# Weighing an electron by how far its cloud reaches

Certain impurity atoms in a crystal, called donors, each hold one extra electron loosely. The electron forms a round cloud, like the one in a hydrogen atom but much larger. Inside the crystal it also responds to forces as if it had a different mass, $m$, from that of a free electron, $m_0$.

The figure comes from a hydrogen-like model with values close to those of zinc selenide. On the left are two neighbouring donors, with circles marking one, two and three times the cloud's size $a^*$. On the right is the overlap $S$ of the two clouds: 0 if they don't meet at all, 1 if they coincide. For the dashed curve, the electron was given a new mass, which the figure doesn't state. You can find it with a ruler.

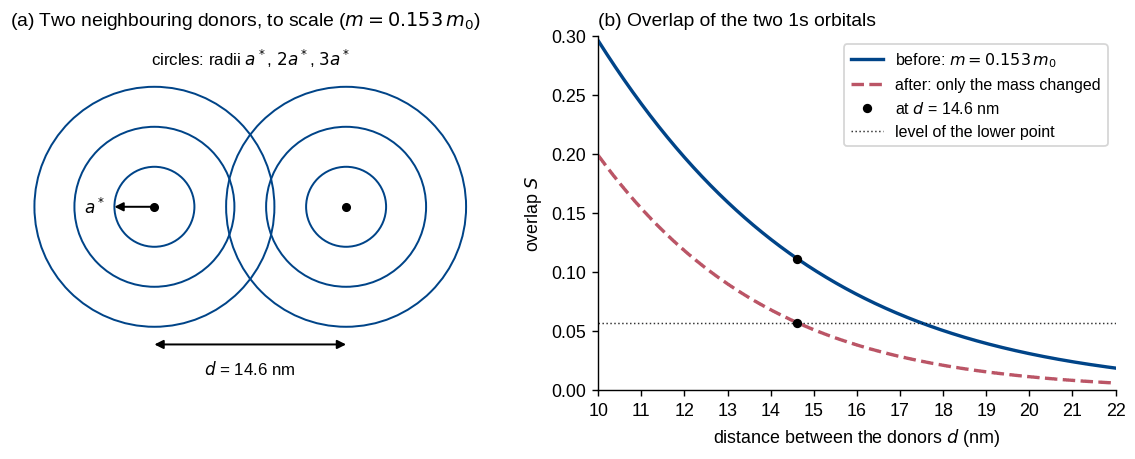

A heavier electron can be held closer to its donor. In this model, the cloud's size is proportional to $1/m$. The overlap depends only on how many cloud sizes fit between the donors, $d/a^*$. Equal overlap therefore means equal $d/a^*$, even when the masses differ.

Start at the lower black dot and follow the dotted line right until it meets the solid blue curve. Read the distance below that crossing and call it $D$. The old clouds at distance $D$ overlap exactly as much as the new ones at 14.6 nm, so

$$m_\text{new} = 0.153\,m_0 \times \frac{D}{14.6\ \text{nm}}.$$

You should get about $0.18\,m_0$, roughly a fifth heavier than before. Now compare the heights of the two black dots: that modest change has cut the overlap to about half. Neighbouring donors meet in the thin outer parts of their clouds, which fade quickly when the clouds shrink.

The same $D$ answers another question. How many donors would you have to remove to weaken the overlap this much with the old mass? With one donor per cube of side $d$, the fraction left is $(14.6\ \text{nm}/D)^3$, or a little under 60%.

Timing: the run behind this took 0.09 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
